\section*{Question}

I describe a metal crystal by point ions in a uniform electron density $n$. At a surface I end the electrons on a flat plane, half a lattice-plane spacing $d$ outside the last plane of ions, and I let nothing rearrange. What is the mean electrostatic energy of an electron inside the crystal, relative to vacuum? The bulk is the same behind every facet, so how can the work function depend on the facet in this picture, and which facet has the higher one? I would like to see it worked out for Pb(111) against Pb(110), with four valence electrons per atom.

\section*{Answer}

The mean energy is $-e^2nd^2/(24\varepsilon_0)$. It depends on the facet through $d$, and the facet with the larger spacing, which is the more densely packed one, has the higher work function. The derivation follows.

\subsection*{Premises and conventions}

SI units are used, $e>0$ is the elementary charge, and an electron at electrostatic potential $\phi$ has the energy $V=-e\phi$. The vacuum far from the surface has $\phi=0$.

\begin{enumerate}
\item The crystal has one atom per primitive cell. Parallel to a chosen facet it is a stack of identical lattice planes with spacing $d$. Each ion is a point charge $Ze$.
\item The electron density is $n$ inside the slab and zero outside. It ends at a distance $d/2$ beyond the first and the last plane of ions.
\item The slab is neutral, laterally unbounded, and in no applied field.
\item The chemical potential of the electrons is $\mu=\bar V+\bar\mu$. Here $\bar V$ is the mean of $V$ over the interior, and $\bar\mu$ is fixed by the bulk electron density and by the variation of $V$ about its mean. The work function is $\Phi=0-\mu$.
\end{enumerate}

Cut the slab halfway between neighbouring planes. Every slice then has thickness $d$ and one plane of ions at its centre. The slices are equivalent and the slab is neutral, so each slice is neutral. The ions of one plane therefore carry the charge per area
\begin{equation}
\sigma = e\,n\,d .
\end{equation}

\subsection*{Reduction to one dimension}

Let $\bar\phi(z)$ be the average of $\phi$ over a lateral unit cell at height $z$. In Poisson's equation the lateral second derivatives integrate to zero over the cell, because $\phi$ is laterally periodic. What remains is
\begin{equation}
\frac{d^2\bar\phi}{dz^2}=-\frac{\bar\rho(z)}{\varepsilon_0},
\end{equation}
where $\bar\rho$ is the laterally averaged charge density. It consists of the uniform density $-en$ and a sheet $\sigma$ at each plane.

The rest of $\phi$ consists of lateral Fourier components with wave vectors $\mathbf G\neq0$. Outside the slab each obeys $\phi_G''=G^2\phi_G$, so it decays as $e^{-Gz}$ with the distance $z$ from the surface. The vacuum level is therefore the limit of $\bar\phi$.

\subsection*{Field and potential in one slice}

The slab is neutral and there is no applied field, so the averaged field vanishes outside. Gauss's law, applied from the outside inward across one neutral slice after another, makes the field vanish at every slice boundary.

Let $\zeta$ be the height measured from the plane of ions in a slice, with $-d/2<\zeta<d/2$. For $\zeta>0$ the charge per area between the lower boundary and $\zeta$ is $end-en(\zeta+d/2)$. Hence
\begin{equation}
E(\zeta)=\frac{en}{\varepsilon_0}\left(\frac d2-\zeta\right),\qquad 0<\zeta<\frac d2 .
\end{equation}
By mirror symmetry $E(-\zeta)=-E(\zeta)$. The integral of $E$ over a slice is then zero, so $\bar\phi$ has the same value at both boundaries of the slice. The outermost boundary is at the vacuum potential, so $\bar\phi=0$ at all boundaries. Integrating the field from $\zeta$ to the boundary gives
\begin{equation}
\bar\phi(\zeta)=\int_{\zeta}^{d/2}E(\zeta')\,d\zeta'
=\frac{en}{2\varepsilon_0}\left(\frac d2-|\zeta|\right)^2 .
\end{equation}
The absolute value covers both halves of the slice. The potential is nowhere negative, and it peaks at the plane of ions.

\subsection*{Mean interior energy}

The volume average of $\phi$ is the average of $\bar\phi$ over $\zeta$. The two halves contribute equally:
\begin{equation}
\langle\phi\rangle=\frac2d\int_0^{d/2}\frac{en}{2\varepsilon_0}\left(\frac d2-\zeta\right)^2d\zeta
=\frac{en}{\varepsilon_0 d}\,\frac13\left(\frac d2\right)^3
=\frac{e\,n\,d^2}{24\,\varepsilon_0}.
\end{equation}
Multiplication by $-e$ gives the mean electrostatic energy of an electron,
\begin{equation}
\bar V=-\frac{e^2\,n\,d^2}{24\,\varepsilon_0}.
\end{equation}

\subsection*{Work functions of two facets}

Consider the same bulk crystal behind facet 1 and behind facet 2. Deep inside, both potentials have the full periodicity of the lattice and solve Poisson's equation with the same charge density. Their difference is a periodic function that satisfies Laplace's equation, and such a function is a constant. The variation of $V$ about its mean is thus the same in both cases, and so is $\bar\mu$. The facet enters through the constant $\bar V$. With premise 4,
\begin{equation}
\Phi=\frac{e^2nd^2}{24\varepsilon_0}-\bar\mu ,
\end{equation}
and $\bar\mu$ drops out of the difference:
\begin{equation}
\Phi_1-\Phi_2=\frac{e^2 n\,(d_1^2-d_2^2)}{24\,\varepsilon_0}.
\end{equation}

The number of atoms per area in a plane is $N=\sigma/(Ze)=nd/Z$. At fixed $n$ and $Z$ a larger spacing means a denser plane, so the denser facet has the higher work function.

\subsection*{The two fcc facets}

With cubic lattice constant $a$, the points of an fcc lattice are $\tfrac a2(i,j,k)$ with integers $i,j,k$ whose sum is even.

\begin{itemize}
\item Along $[111]$ the height of a point is $a(i+j+k)/(2\sqrt3)$. The sum runs through the even integers, so $d_{111}=a/\sqrt3$.
\item Along $[110]$ the height is $a(i+j)/(2\sqrt2)$. Here $i+j$ can be any integer, since $k$ can supply the required parity, so $d_{110}=a/(2\sqrt2)$.
\end{itemize}

The cubic cell holds four atoms, so $n=4Z/a^3$. Therefore
\begin{equation}
\Phi_{111}-\Phi_{110}
=\frac{e^2}{24\varepsilon_0}\,\frac{4Z}{a^3}\,a^2\left(\frac13-\frac18\right)
=\frac{5\,Z\,e^2}{144\,\varepsilon_0\,a}.
\end{equation}

\subsection*{A check at one point of the crystal}

If the two interior potentials differ by a constant, that constant must also appear at a single point, with the lateral variation included. A convenient point is $\mathbf r_0=\tfrac a8(1,1,2)$. Its height is $d/2$ for both orientations, so $\bar\phi=0$ there, and its potential comes entirely from the components with $\mathbf G\ne0$.

Let plane $l$ lie at height $ld$ and be shifted sideways by $l\,\mathbf t$. Each plane has one ion per lateral cell, so all its Fourier amplitudes have the magnitude $\sigma$. The solution of $\phi_G''-G^2\phi_G=-\sigma\,\delta(z-ld)/\varepsilon_0$ that decays on both sides is $\sigma e^{-G|z-ld|}/(2\varepsilon_0G)$. Write $\kappa=Gd$, $\theta=\mathbf G\cdot\mathbf t$ and $\alpha=\mathbf G\cdot\mathbf R_0$, where $\mathbf R_0$ is the lateral position of $\mathbf r_0$. The planes $l$ and $1-l$ are equally far from $\mathbf r_0$, and their phases combine to
\begin{equation}
\cos(\alpha-l\theta)+\cos(\alpha-(1-l)\theta)=2\cos\!\left(\alpha-\tfrac\theta2\right)\cos\!\left((l-\tfrac12)\theta\right).
\end{equation}
The sum over $l\ge1$ is the real part of a geometric series:
\begin{equation}
\sum_{l\ge1}e^{-(l-1/2)\kappa}\cos\!\left((l-\tfrac12)\theta\right)=\frac{\sinh(\kappa/2)\cos(\theta/2)}{\cosh\kappa-\cos\theta}.
\end{equation}
Together these give $\phi(\mathbf r_0)=(en d^2/\varepsilon_0)\,S$ with
\begin{equation}
S=\sum_{\mathbf G\neq0}\frac{\cos(\alpha-\theta/2)\cos(\theta/2)\sinh(\kappa/2)}{\kappa\,(\cosh\kappa-\cos\theta)} .
\end{equation}
Number the vectors $\mathbf G$ by integers $m,p$, not both zero. For (111), take the lateral lattice vectors $\tfrac a2(1,-1,0)$ and $\tfrac a2(0,1,-1)$. For (110), take $\tfrac a2(1,-1,0)$ and $a(0,0,1)$. Projecting the lattice points onto the planes gives
\begin{equation}
\begin{aligned}
(111):\quad&\theta=\tfrac{2\pi}{3}(m+2p),\quad \alpha=-\tfrac\theta4,\quad \kappa=\tfrac{4\sqrt2\,\pi}{3}\sqrt{m^2+mp+p^2},\\
(110):\quad&\theta=\pi(m+p),\quad \alpha=\tfrac{\pi p}{2},\quad \kappa=\pi\sqrt{m^2+p^2/2}.
\end{aligned}
\end{equation}
The facet formula requires $S_{111}/3-S_{110}/8=5/576$. Summation over $|m|\le8$, $|p|\le10$ gives 0.0086806 for the left side, and the right side is 0.0086806. The lattice sums thus reproduce the shift, including its sign.

\subsection*{What smoothing adds}

Now let the electrons near the surface rearrange. Let $\delta n(z)$ be the change of the laterally averaged density, with $z$ pointing outward and $\int\delta n\,dz=0$. Multiply Poisson's equation for the change of potential by $z$ and integrate by parts. The boundary term vanishes because the added field is zero on both sides of the surface layer. The potential step is
\begin{equation}
\delta\phi(\text{outside})-\delta\phi(\text{inside})=-\frac{e}{\varepsilon_0}D,\qquad D=\int z\,\delta n(z)\,dz .
\end{equation}
With the vacuum held at zero, the interior energy falls by $e^2D/\varepsilon_0$. The bulk quantity $\bar\mu$ is untouched, so
\begin{equation}
\Phi_1-\Phi_2=\frac{e^2 n(d_1^2-d_2^2)}{24\varepsilon_0}+\frac{e^2}{\varepsilon_0}(D_1-D_2).
\end{equation}
If both facets have the same $\delta n$ as a function of distance from the cut, the first term is the whole difference. The difference vanishes if $D_2-D_1=n(d_1^2-d_2^2)/24$.

\subsection*{Numerical illustration: Pb(111) against Pb(110)}

Take $Z=4$ and an assumed round lattice constant $a=5$ Å for the fcc model crystal. The results below are those of this model.

\begin{itemize}
\item The electron density is $n=4Z/a^3=$ 128 nm$^{-3}$.
\item The spacings are $d_{111}=$ 2.89 Å and $d_{110}=$ 1.77 Å.
\item The mean interior energies are $\bar V_{111}=$ −8.04 eV and $\bar V_{110}=$ −3.02 eV.
\end{itemize}

The difference of the unsmoothed work functions is
\begin{equation}
\Phi_{111}-\Phi_{110}=5.03\ \text{eV},
\end{equation}
with the dense (111) facet higher. This difference exceeds the entire compiled work function of polycrystalline lead, 4.25 eV (Tran 2019). For smoothing to cancel it, the moment $D$ on (110) would have to exceed that on (111) by 0.278 electrons per nanometre.

Averaging $-e\bar\phi$ over a slice gives the mean interior energy $\bar V$, and by mirror symmetry half a slice is enough. The curves show $-e\bar\phi$ without smoothing, from the outermost plane of ions through the cut at $d/2$ into the vacuum, for $Z=4$ and $a=5$ Å; the horizontal lines mark the two means. The wider (111) slice starts at −24.1 eV and the (110) slice at −9.05 eV, and both reach the vacuum level at their cut, so the mean lies deeper for (111).

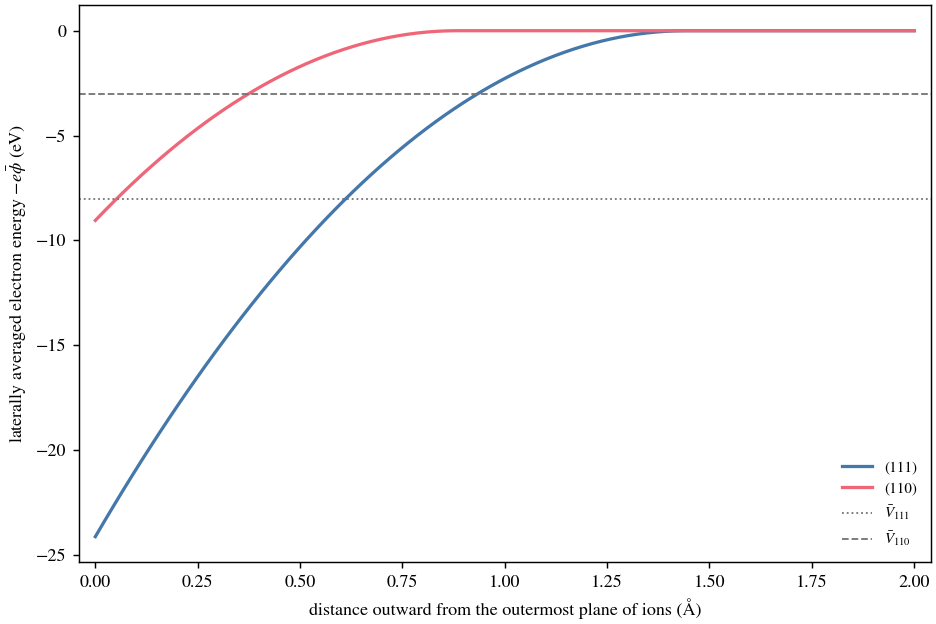

